Dear colleague,

A crystal with mobile vacancies has eight hydrodynamic modes. Six are sound waves, three polarisations in two directions, with frequencies proportional to k and damping rates proportional to k². Two are diffusive, with rates proportional to k², and they mix heat and vacancies. The vacancy coordinate is the combination δn + n₀ div u of atomic density and lattice displacement. It measures the change of the vacancy fraction, and it vanishes wherever that fraction keeps its reference value.

Below I derive this twice, first from the second law and then from equilibrium correlation functions. I then put in numbers for a model grain of a cubic wiring metal and list what each route assumes.

CONVENTIONS

The reference crystal is cubic, has inversion symmetry, and is at rest, uniform and free of stress. It has n_s lattice sites per volume, a vacancy fraction x, atomic density n₀ = n_s(1 − x) and mass density ρ. There are no interstitials, and no sources or sinks of vacancies inside the grain. All equations are linear in the deviations from this state. Fields vary as exp(i k m·r), with wavenumber k and unit vector m. Stress σ is positive in tension, g is the momentum density and v = g/ρ.

The slow fields come from two sources. Mass, energy and the three components of momentum are conserved, which gives five. The lattice breaks three translations, which gives the three components of u. The total is eight.

A dilatation div u changes the site density by −n_s div u. With n = (site density)(1 − vacancy fraction), the linear change is

   δn = −n₀ div u − n_s δx.

I therefore define

   c = −(δn + n₀ div u) = n_s δx,

the excess number of vacancies per reference volume of lattice.

FIRST DERIVATION: BALANCE LAWS AND THE SECOND LAW

Step 1. Equations of motion. Mass conservation reads ∂t δn = −n₀ div v. Inserting it in the definition of c gives

   ∂t c = −div J,   J = n₀(∂t u − v).

So J is the vacancy current relative to the lattice, and the lattice velocity differs from the mass velocity by J/n₀. Let η be the excess entropy per reference volume of lattice. Entropy production is of second order, so the linear equation is ∂t η = −div J_η. Momentum obeys ρ ∂t v = div(σ + σ'), where σ' is the viscous stress.

Step 2. Thermodynamics. The energy per reference volume depends on strain ε, on the atom number per reference volume, which changes by −c, and on entropy. Write z = (c, η), with indices a, b running over these two. Cubic symmetry reduces the second-order energy to

   E₂ = ½ ε:C:ε + Γ_a z_a tr ε + ½ M_ab z_a z_b,

with repeated indices summed. Its derivatives are the stress σ and the forces A_a. Here A_c is minus the change of the atomic chemical potential, and A_η is the temperature change.

For a plane wave let s = i k u, so that div u = m·s. The traction t = σ·m and the forces are

   t = K s + m Γ_a z_a,   A_a = Γ_a m·s + M_ab z_b,

where K_ij = C_iljn m_l m_n. I take the quadratic form in (s, z) to be positive definite, which thermodynamic stability ensures.

Step 3. Dissipation. Let Φ be the volume integral of ½ρv² + E₂. Energy and mass are conserved, so the loss of Φ equals T times the entropy production. Integration by parts gives

   −dΦ/dt = ∫ [σ':∇v − J·(∇A_c − div σ/n₀) − J_η·∇A_η] dV.

The second law and Onsager symmetry then give, in a cubic crystal,

   J = −L_cc(∇A_c − div σ/n₀) − L_cη ∇A_η,
   J_η = −L_cη(∇A_c − div σ/n₀) − L_ηη ∇A_η,

with L symmetric and positive definite. Inversion symmetry forbids a coupling between these vector currents and the viscous stress. Let N be the viscous matrix, defined by i k σ'·m = −k² N v. The plane-wave equations are

   ρ ∂t v = i k t − k² N v,
   ∂t s = i k v + k² [m L_cb A_b/n₀ − L_cc t/n₀²],
   ∂t z_a = −k² L_ab A_b + k² L_ac m·t/n₀.

Step 4. Order k. Dropping the k² terms leaves

   ρ ∂t v = i k t,   ∂t s = i k v,   ∂t z = 0.

A solution exp(λt) with λ ≠ 0 has z = 0, and K s = ρ c_α² s with λ = ±i c_α k. Since K is symmetric and positive, it has three positive eigenvalues ρc_α² with orthonormal polarisations p_α. That makes six sound modes. In them c = 0 at this order: atoms and lattice move together. The two remaining solutions have λ = 0, v = 0 and t = 0, with c and η free.

Step 5. Sound damping. At order k the quantity Φ is conserved. It therefore serves as a norm in which the order-k motion is a pure rotation, and the amplitude decay rate is the loss of Φ divided by 2Φ, evaluated in the undamped wave. Put v = p_α and s = p_α/c_α. Then t = ρ c_α p_α, A_a = Γ_a (m·p_α)/c_α, and Φ = ρ per volume in the norm ½(ρ|v|² + s*·K s). The decay rate is

   γ_α = (k²/2ρ) [ p_α·N p_α + L_cc ρ²c_α²/n₀²
         − 2ρ L_cb Γ_b (m·p_α)²/n₀ + Γ_a L_ab Γ_b (m·p_α)²/c_α² ].

The loss is a non-negative quadratic form, so γ_α ≥ 0. If two speeds coincide, one chooses the polarisations in their common subspace that diagonalise the loss; the rates still scale as k².

Step 6. Diffusion. In the other two modes λ is of order k². The equation for s makes v of order k, and the momentum equation then makes t of order k². To leading order t = 0, hence s = −K⁻¹ m Γ_a z_a, and

   A_a = W_ab z_b,   W_ab = M_ab − Γ_a Γ_b (m·K⁻¹m),
   ∂t z = −k² L W z.

W is positive definite because it is what remains of a positive form after minimisation over s. The matrix L W is similar to L^½ W L^½, so its two eigenvalues D₊ and D₋ are real and positive. The rates are D₊k² and D₋k². This completes the count of six plus two.

SECOND DERIVATION: EQUILIBRIUM CORRELATIONS AND PROJECTION

This route uses neither entropy production nor constitutive laws. It starts from classical Hamiltonian dynamics and canonical averages at fixed lattice topology.

Step 1. Variables. For each k take five fields that are even under time reversal,

   a = (w, δn, δe),   w = i k u,

and the odd field g. Here e is the energy density with reference value e₀. The displacement u is a local function of the particle positions that follows a slow displacement of the matter. Let (A, B) = ⟨A_k B_k*⟩/V, and let χ = (a, a) be the 5 × 5 matrix of static correlations. I assume that χ is finite and positive definite as k → 0; for w this means that ⟨|u_k|²⟩ grows as 1/k². Equipartition gives (g_i, g_j) = ρ k_BT δ_ij.

Step 2. Equal-time couplings. Partial integration over the canonical distribution gives, with Poisson brackets,

   ⟨(dA/dt) B⟩ = k_BT ⟨{A, B}⟩.

If B is the integral of ξ·g, the bracket is the change of A when matter is displaced by ξ(r). Then u changes by ξ, and δn changes on average by −n₀ div ξ. The energy density changes by −e₀ div ξ plus the work of the mean stress, which is zero here. With ξ a plane wave, to leading order in k,

   (da/dt, g_j) = i k k_BT R_j.

R is a 5 × 3 matrix. Its first three rows are the unit matrix, its fourth row is −n₀ m, and its fifth is −e₀ m.

Step 3. Counting by rank. Mori's projection identity splits the evolution of the correlation functions into an instantaneous part, fixed by these couplings, and a memory part. Time reversal forbids instantaneous couplings between two even or two odd fields, so this part is

   ∂t a = (i k/ρ) R g,
   ∂t g = i k k_BT Rᵀχ⁻¹ a.

Hence ∂t² g = −(k²/ρ) K' g, with K' = k_BT Rᵀχ⁻¹R. The unit block gives R the rank 3, so K' is positive definite and there are six frequencies ±c_α k, with ρc_α² the eigenvalues of K'. The five even fields minus the rank 3 leave two combinations that do not move at order k. They are the combinations annihilated by R from the left:

   c = −(δn + n₀ div u),   e' = δe + e₀ div u.

The vacancy coordinate thus appears here from the translation properties of the fields, before any transport law is written.

Step 4. Memory. The part of da/dt and dg/dt orthogonal to the slow fields has the form i k F. For δn it vanishes, because the mass current is itself a slow field. For δe and g the factor k comes from conservation, and for w from its definition. If the correlations of F decay fast enough to be integrable, the memory acts on slow motion as a k² term with the matrix

   Λ = (1/k_BT) ∫₀^∞ (F(τ), F) dτ,

where F(τ) evolves with the projected dynamics. Inversion symmetry removes the mixed elements between the currents of a and that of g as k → 0.

Step 5. Diffusion. Let Y be the 5 × 2 matrix whose columns give c and e', so that b = Yᵀa = (c, e') and RᵀY = 0. In a mode with rate of order k², the momentum equation requires Rᵀχ⁻¹a = 0 to leading order. The vectors annihilated by Rᵀ are combinations of the columns of Y, so χ⁻¹a = Yα for some α. It follows that b = YᵀχY α = χ_b α, where χ_b = (b, b). The instantaneous part drops out of ∂t b, and

   ∂t b = −k² Λ_b k_BT χ_b⁻¹ b,   Λ_b = YᵀΛY.

Λ_b is half the zero-frequency spectrum of the currents of b divided by k_BT, so it is non-negative. If no combination of the two currents has a vanishing spectrum there, it is positive and both modes decay at rates proportional to k². The vacancy element is

   Λ_cc = (1/k_BT) ∫₀^∞ (J_m(τ), J_m) dτ,   J_m = n₀ m·(∂t u − v),

with J_m standing for its projected part.

Step 6. Sound damping. The sound coordinate with λ = +i c_α k is

   φ = p_α·g + p_α·t/c_α,   t = k_BT Rᵀχ⁻¹a.

The two terms have equal variance, so (φ, φ) = 2ρ k_BT. Let F_φ be the same combination of the projected currents. First-order perturbation theory gives the decay rate

   γ_α = (k²/2ρk_BT) ∫₀^∞ (F_φ(τ), F_φ) dτ ≥ 0,

which again scales as k².

Step 7. Agreement of the routes. Inverting the definitions of c and e' gives a = R w + Z b, where Z turns c into −δn and e' into δe. For Gaussian fluctuations the energy form is ½ k_BT a*·χ⁻¹a. Its part quadratic in w is K', which is therefore the K of the first route. Averaging over w leaves b with the stiffness k_BT χ_b⁻¹, and this equals the form minimised over w, which is how W arose. Replacing entropy by energy, e' = Tη − μ₀c with μ₀ the reference chemical potential, is a linear change of coordinates. It leaves the eigenvalues D₊ and D₋ unchanged.

THE VACANCY MODE IN A MODEL GRAIN

Let L_cc and L_cη both be proportional to a small vacancy mobility, with L_ηη fixed. Expanding the smaller eigenvalue of L W to first order in that mobility gives

   D₋ = L_cc (W_cc − W_cη²/W_ηη).

The bracket is the stiffness ∂A_c/∂c at fixed temperature and zero traction. The slow mode is then an isothermal, traction-free vacancy profile, and L_cη has dropped out at this order.

For vacancies that interact through the strain coupling alone, the mixing free energy per volume is k_BT n_s[x ln x + (1 − x) ln(1 − x)]. Its second derivative with respect to c = n_s x is k_BT/[n_s x(1 − x)]. Define D_v as L_cc times this derivative. For m along [100], with C_T the isothermal longitudinal modulus and Γ_T the isothermal stress per vacancy density,

   D₋ = D_v (1 − r),   r = n_s x(1 − x) Γ_T²/(C_T k_BT).

Now take a model grain at 360 K and a wavelength of 10000 nm along [100]. The material parameters are all assumed:

   site density: 8.5 × 10²⁸ m⁻³
   vacancy fraction: 10⁻⁵
   mass density: 9000 kg/m³
   longitudinal and transverse sound moduli: 170 and 75 GPa
   C_T: 165 GPa
   Γ_T: 3 eV
   heat diffusivity D₊: 10⁻⁴ m²/s
   D_v: 10⁻¹⁶ m²/s

The model then gives:

   longitudinal sound: speed 4350 m/s, period 2.30 ns
   transverse sound: speed 2890 m/s, period 3.46 ns
   heat mode: decay time 1/(D₊k²) = 25.3 ns
   vacancy mode: decay time 1/(D₋k²) = 2.53 × 10⁴ s
   elastic correction: r = 2.39 × 10⁻⁴

The ratio D₋/D₊ is 1.0 × 10⁻¹², so the small-mobility expansion applies to this model.

The wavenumber k along [100] is varied in the plot, which shows the angular frequency of longitudinal sound and the decay rates of the two diffusive modes, with the temperature held at 360 K and the material parameters as listed. The vertical line marks the wavelength of 10000 nm. On the logarithmic axes the sound frequency rises with slope 1 and both decay rates with slope 2, and the vacancy mode stays far below the other two throughout.

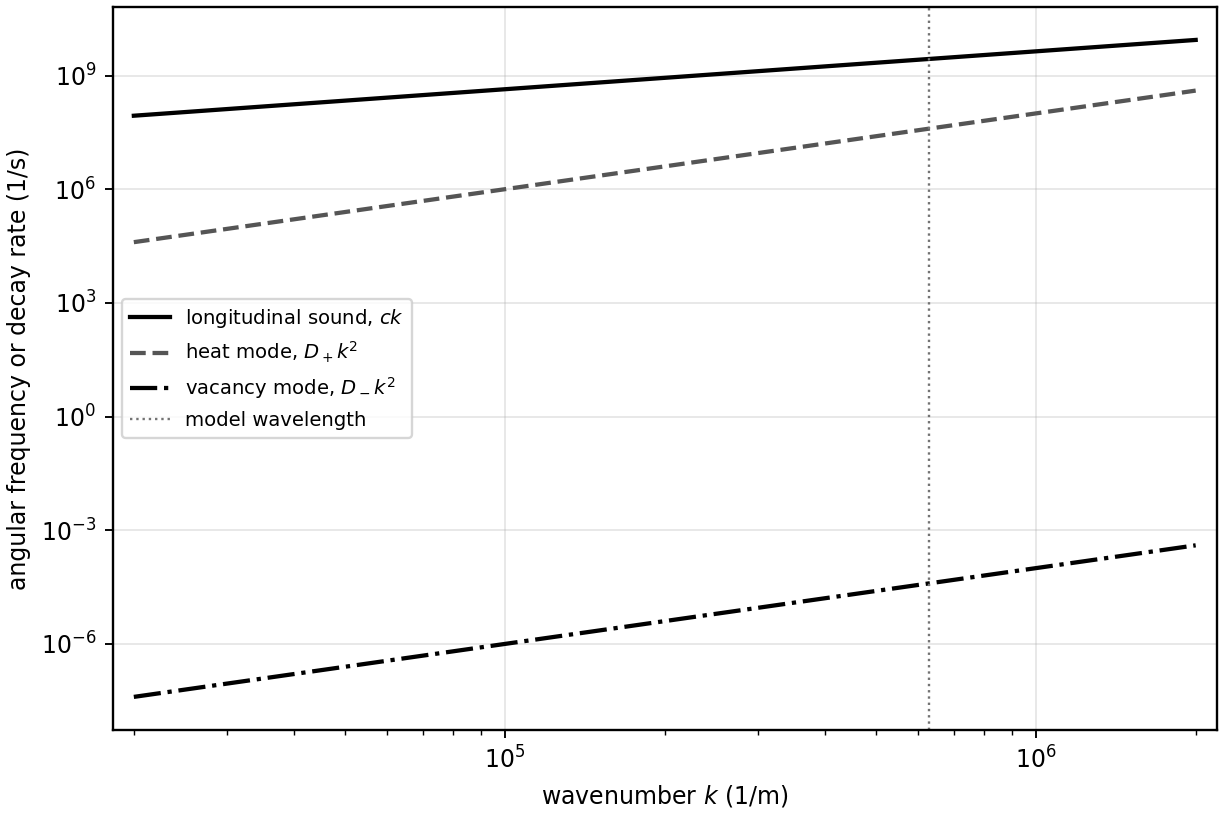

Suppose you impose a vacancy profile of amplitude δx = 10⁻⁶. Zero traction requires div u = −Γ_T n_s δx/C_T, which is −2.48 × 10⁻⁷. The definition of c then gives δn/n₀ = −7.52 × 10⁻⁷. With Γ_T positive, the lattice contracts where vacancies accumulate, and the atomic density there changes by less than the vacancies alone would imply. Adding the two amplitudes returns −δx/(1 − x).

Two limits check the count. If vacancies are present but immobile, L_cc = L_cη = 0. Then c stays frozen at λ = 0, and six sound modes and one heat mode remain in motion. If c is identically zero, δn is fixed by div u. One field is lost, and seven modes remain.

WHAT EACH ROUTE ASSUMES

Both routes assume small deviations from a uniform, stress-free cubic crystal with inversion symmetry, no vacancy sources or sinks, and no slow fields beyond the eight. Both expand in k, so the damping rates must be small compared with the sound frequencies.

The first route assumes local equilibrium: the energy of a small volume depends on strain, atom number and entropy. It also assumes thermodynamic stability, currents linear in the local forces, Onsager symmetry and a positive definite L. The elastic moduli and transport coefficients are inputs. It needs no microscopic Hamiltonian.

The second route assumes classical Hamiltonian dynamics, canonical averages at fixed lattice topology, and a local displacement field that follows the matter. It requires static correlations χ with a finite, positive definite limit, and current correlations that can be integrated over time. Local equilibrium and linear constitutive laws are not postulated: static correlations supply the moduli, and time integrals supply the transport coefficients. Gaussian statistics enter in Step 7, where the two routes are compared.

Yours sincerely